# Appendix: Method of intercepts in a multicomponent system

## Quantities and conventions

A single homogeneous phase contains amounts $n_1,\dots,n_c$ of $c$ components at fixed temperature $T$ and hydrostatic pressure $p$. Its state is determined by $T$, $p$ and these amounts. Let $Z^{t}(n_1,\dots,n_c)$ be an extensive property such as volume, enthalpy or Gibbs energy. Extensive means

$$Z^{t}(\lambda n_1,\dots,\lambda n_c)=\lambda Z^{t}(n_1,\dots,n_c),\qquad \lambda>0. \tag{A1}$$

With $N=\sum_j n_j$, the mole fractions are $x_j=n_j/N$, and they satisfy $\sum_j x_j=1$. All $x_j$ are taken to be positive. The molar property is $Z=Z^{t}/N$. By (A1) with $\lambda$ proportional to $1/N$, it depends on the amounts through the fractions alone. The partial molar property is

$$Z_i=\left(\frac{\partial Z^{t}}{\partial n_i}\right)_{T,p,n_{k\ne i}}. \tag{A2}$$

Because the fractions are constrained, a derivative of $Z$ with respect to $x_j$ has a meaning only after one states what is held fixed. Three conventions are used.

- **All fractions independent.** $\tilde Z(x_1,\dots,x_c)$ is any differentiable function, defined also for $\sum_j x_j\ne1$, that agrees with $Z$ where $\sum_j x_j=1$. The derivative $\partial\tilde Z/\partial x_j$ holds every other fraction fixed and is evaluated at $\sum_j x_j=1$.
- **Fraction $x_1$ eliminated.** $\hat Z(x_2,\dots,x_c)$ results from $Z$ by setting $x_1=1-\sum_{j\ge2}x_j$. The derivative $\partial\hat Z/\partial x_j$ holds the other fractions among $x_2,\dots,x_c$ fixed.
- **Ray from corner $i$.** $(dZ/dx_i)_{\text{ray}}$ is taken with the mutual ratios of all fractions $x_k$, $k\ne i$, held fixed. In the composition simplex this path is a straight line through the corner $x_i=1$.

## Statement

The partial molar property follows from the molar property by any of the three formulas

$$Z_i=Z+\frac{\partial\tilde Z}{\partial x_i}-\sum_{j=1}^{c}x_j\frac{\partial\tilde Z}{\partial x_j}, \tag{A3}$$

$$Z_i=Z+\sum_{j=2}^{c}(\delta_{ij}-x_j)\frac{\partial\hat Z}{\partial x_j}, \tag{A4}$$

$$Z_i=Z+(1-x_i)\left(\frac{dZ}{dx_i}\right)_{\text{ray}}. \tag{A5}$$

Here $\delta_{ij}$ is 1 for $i=j$ and 0 otherwise. Equation (A4) includes $i=1$, for which every $\delta_{1j}$ in the sum vanishes. Geometrically, $Z_i$ is the height at corner $i$ of the plane tangent to $Z$ at the composition considered; for $c>3$ the plane is a hyperplane.

## First derivation: chain rule in the amounts

The fractions $n_j/N$ sum to 1 for every set of amounts, so the total property can be written with the extended function:

$$Z^{t}(n_1,\dots,n_c)=N\,\tilde Z\!\left(\frac{n_1}{N},\dots,\frac{n_c}{N}\right). \tag{A6}$$

Adding component $i$ changes $N$ at the rate $\partial N/\partial n_i=1$. It changes every fraction, since

$$\frac{\partial x_j}{\partial n_i}=\frac{\delta_{ij}}{N}-\frac{n_j}{N^2}=\frac{\delta_{ij}-x_j}{N}. \tag{A7}$$

The product rule and the chain rule applied to (A6) give

$$Z_i=\tilde Z+N\sum_{j=1}^{c}\frac{\partial\tilde Z}{\partial x_j}\,\frac{\delta_{ij}-x_j}{N}
=Z+\sum_{j=1}^{c}(\delta_{ij}-x_j)\frac{\partial\tilde Z}{\partial x_j}.$$

The Kronecker delta selects $\partial\tilde Z/\partial x_i$, and the result is (A3).

The left side of (A3) is defined by (A2) without any extension, so the right side has the same value for every admissible $\tilde Z$. This can be seen directly. Adding $(\sum_k x_k-1)\,h(x_1,\dots,x_c)$ to $\tilde Z$, with $h$ differentiable, leaves $Z$ unchanged on the simplex and adds $h$ to each derivative there. The right side of (A3) then changes by $h-h\sum_j x_j=0$.

The function $\hat Z(x_2,\dots,x_c)$ is itself an admissible extension, namely one that does not depend on $x_1$. Inserting it in (A3) removes the term $j=1$ and leaves (A4).

For the ray, let $n_i$ vary while all other amounts stay fixed. The ratios $x_k/x_l=n_k/n_l$ with $k,l\ne i$ are then constant, so the composition moves along the ray from corner $i$. By (A7) the fraction $x_i$ changes at the rate $(1-x_i)/N$. Differentiating $Z^{t}=NZ$ along this path gives

$$Z_i=Z+N\,\frac{1-x_i}{N}\left(\frac{dZ}{dx_i}\right)_{\text{ray}},$$

which is (A5).

## Second derivation: Euler relation and tangent plane

This route starts from the partial molar properties and identifies the plane that they define. Differentiating (A1) with respect to $\lambda$ and setting $\lambda=1$ gives Euler's relation $\sum_j n_jZ_j=Z^{t}$. Division by $N$ yields

$$Z=\sum_{j=1}^{c}x_jZ_j. \tag{A8}$$

Next, consider changes of composition at constant total amount $N$. Then $dn_j=N\,dx_j$ and $dZ^{t}=N\,dZ$. The total differential $dZ^{t}=\sum_j Z_j\,dn_j$ becomes

$$dZ=\sum_{j=1}^{c}Z_j\,dx_j,\qquad \sum_{j=1}^{c}dx_j=0. \tag{A9}$$

Hold the composition $x$ fixed and let $y$ be a variable point with $\sum_j y_j=1$. Define the linear function

$$\Lambda(y)=\sum_{j=1}^{c}y_j\,Z_j(x). \tag{A10}$$

By (A8), $\Lambda(x)=Z(x)$. By (A9), $\Lambda$ and $Z$ have the same first-order change at $x$ for every displacement that keeps the sum of the fractions equal to 1. Hence $\Lambda$ is the tangent plane of $Z$ at $x$. At corner $i$ the coordinates are $y_j=\delta_{ij}$, and (A10) gives

$$\Lambda(\text{corner } i)=Z_i. \tag{A11}$$

This is the intercept property. The three formulas follow by writing the same tangent plane in three ways.

**With $x_1$ eliminated.** The plane through the point of contact with the slopes of $\hat Z$ is

$$\Lambda(y)=Z+\sum_{j=2}^{c}(y_j-x_j)\frac{\partial\hat Z}{\partial x_j}.$$

Setting $y_j=\delta_{ij}$ and using (A11) gives (A4). Substituting $dx_1=-\sum_{j\ge2}dx_j$ in (A9) also identifies the slopes:

$$\frac{\partial\hat Z}{\partial x_j}=Z_j-Z_1,\qquad j\ge2. \tag{A12}$$

**With all fractions independent.** For displacements within the simplex, $dZ=\sum_j(\partial\tilde Z/\partial x_j)\,dx_j$. The displacement $y-x$ has components that sum to zero, so

$$\Lambda(y)=Z+\sum_{j=1}^{c}(y_j-x_j)\frac{\partial\tilde Z}{\partial x_j}.$$

At corner $i$ this is (A3).

**Along the ray.** The straight line from $x$ to corner $i$ has the coordinates $x_j+s(\delta_{ij}-x_j)$ with $0\le s\le1$. Every fraction with $j\ne i$ is multiplied by the same factor $1-s$, so their ratios stay fixed. Fraction $i$ increases by $1-x_i$ over the whole line. The tangent plane therefore rises from $Z$ by $(1-x_i)(dZ/dx_i)_{\text{ray}}$, with the slope taken at $x$. Equation (A11) then gives (A5).

## What each route assumes

Both routes assume a single phase at fixed $T$ and $p$, a state determined by the amounts, an extensive $Z^{t}$, and a composition with all fractions positive. They use the premises differently.

| | Chain rule | Tangent plane |
|---|---|---|
| Use of extensivity | the factorisation (A6) for all amounts near the state | Euler's relation (A8) at the state |
| Differentiability | of $\tilde Z$ in the fractions; that of $Z^{t}$ follows from (A6) | of $Z^{t}$ in the amounts; that of $Z$ on the simplex follows from (A9) |
| Central step | the change (A7) of all fractions when one component is added | equality of value and slopes of $\Lambda$ and $Z$ |

The first route needs neither Euler's relation nor a tangent plane. The second does not need the derivatives (A7) of the fractions with respect to the amounts.

Neither route uses second derivatives. The formulas therefore do not presuppose that $Z$ is convex, and they do not require the Gibbs–Duhem relation. If the $Z_j$ are themselves differentiable, that relation follows: the differential of (A8) is $dZ=\sum_j Z_j\,dx_j+\sum_j x_j\,dZ_j$, and comparison with (A9) leaves $\sum_j x_j\,dZ_j=0$ at constant $T$ and $p$.

## Application: excess volume of a ternary semiconductor alloy

Consider a model single-phase alloy with the components 1 = Si, 2 = Ge and 3 = Sn. Its molar volume, per mole of atoms, is

$$V=\sum_{j=1}^{3}x_jV_j^{*}+V^{E},$$

where $V_j^{*}$ is the molar volume of pure $j$ in the same phase at the same $T$ and $p$. Applied to the linear part, (A3) gives $\sum_jx_jV_j^{*}+V_i^{*}-\sum_jx_jV_j^{*}=V_i^{*}$. Since (A3) is linear in $Z$, it follows that $V_i=V_i^{*}+V_i^{E}$, with $V_i^{E}$ obtained from $V^{E}$ by the same formula.

The model excess volume is

$$V^{E}=A_{12}x_1x_2+A_{13}x_1x_3+A_{23}x_2x_3+Bx_1x_2x_3. \tag{A13}$$

Its coefficients are assumed: $A_{12}=$ 0.2, $A_{13}=$ 0.9, $A_{23}=$ 0.5 and $B=$ −0.6, all in cm³/mol. The results below therefore belong to the model.

Let $q$ denote the sum of the three pair terms in (A13) and $w=Bx_1x_2x_3$ the triple term. These are homogeneous of degree two and three in the fractions, so $\sum_jx_j\,\partial V^{E}/\partial x_j=2q+3w$. With $V^{E}=q+w$, (A3) gives

$$\begin{aligned}
V_1^{E}&=A_{12}x_2+A_{13}x_3+Bx_2x_3-q-2w,\\
V_2^{E}&=A_{12}x_1+A_{23}x_3+Bx_1x_3-q-2w,\\
V_3^{E}&=A_{13}x_1+A_{23}x_2+Bx_1x_2-q-2w.
\end{aligned} \tag{A14}$$

At the chosen composition $x_1=$ 0.5, $x_2=$ 0.3, $x_3=$ 0.2, the values are as follows.

| Quantity | Value in cm³/mol |
|---|---|
| $V^{E}$ | 0.132 |
| $V_1^{E}$ | 0.0900 |
| $V_2^{E}$ | 0.0260 |
| $V_3^{E}$ | 0.396 |

The sum $\sum_jx_jV_j^{E}$ reproduces $V^{E}$, as (A8) requires.

The other two formulas give the same intercept at corner 3. With $x_1$ eliminated, the slopes are

$$\begin{aligned}
\frac{\partial\hat V^{E}}{\partial x_2}&=(A_{12}+Bx_3)(x_1-x_2)+(A_{23}-A_{13})x_3,\\
\frac{\partial\hat V^{E}}{\partial x_3}&=(A_{13}+Bx_2)(x_1-x_3)+(A_{23}-A_{12})x_2.
\end{aligned}$$

They equal −0.0640 and 0.306 cm³/mol. Equation (A4) then reads $V_3^{E}=V^{E}-x_2\,\partial\hat V^{E}/\partial x_2+(1-x_3)\,\partial\hat V^{E}/\partial x_3$ and yields 0.396 cm³/mol.

On the ray from corner 3, write $x_1=(1-x_3)r_1$ and $x_2=(1-x_3)r_2$ with constant $r_1+r_2=1$. Differentiating (A13) gives

$$\left(\frac{dV^{E}}{dx_3}\right)_{\text{ray}}=-2(1-x_3)r_1r_2A_{12}+(1-2x_3)(r_1A_{13}+r_2A_{23})+Br_1r_2(1-x_3)(1-3x_3).$$

This slope is 0.330 cm³/mol, and (A5) yields 0.396 cm³/mol.

Where does the tangent to $V^{E}$ along this ray meet corner 3? The plot shows $V^{E}$ for the model coefficients at fixed $r_1=$ 0.625 and $r_2=$ 0.375, together with its tangent at $x_3=$ 0.2. At $x_3=1$ the curve itself falls to zero, whereas the tangent reaches the level of $V_3^{E}$ calculated from (A14).

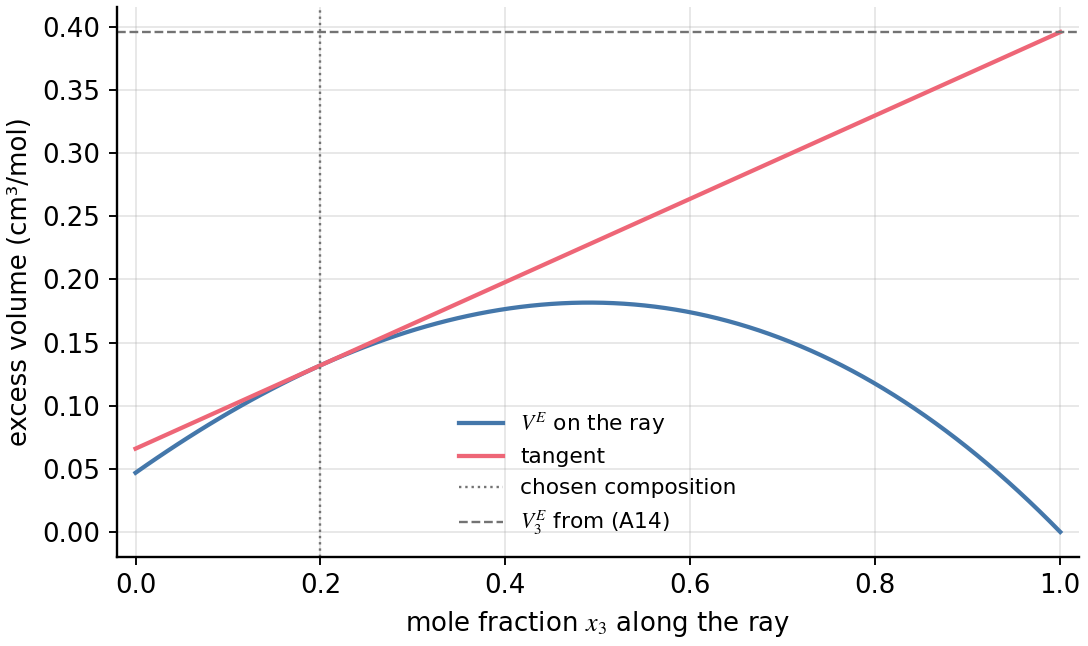

The slope in (A5) cannot in general be replaced by $\partial\hat V^{E}/\partial x_3$, which holds $x_2$ fixed. That replacement gives $V^{E}+(1-x_3)\,\partial\hat V^{E}/\partial x_3$, which by (A4) exceeds $V_3^{E}$ by $x_2\,\partial\hat V^{E}/\partial x_2$. In the model the result is 0.377 cm³/mol, lower than the partial molar value. The line of constant $x_2$ reaches $x_3=1$ at $x_1=-x_2$, outside the composition triangle, so its intercept is not the height at corner 3.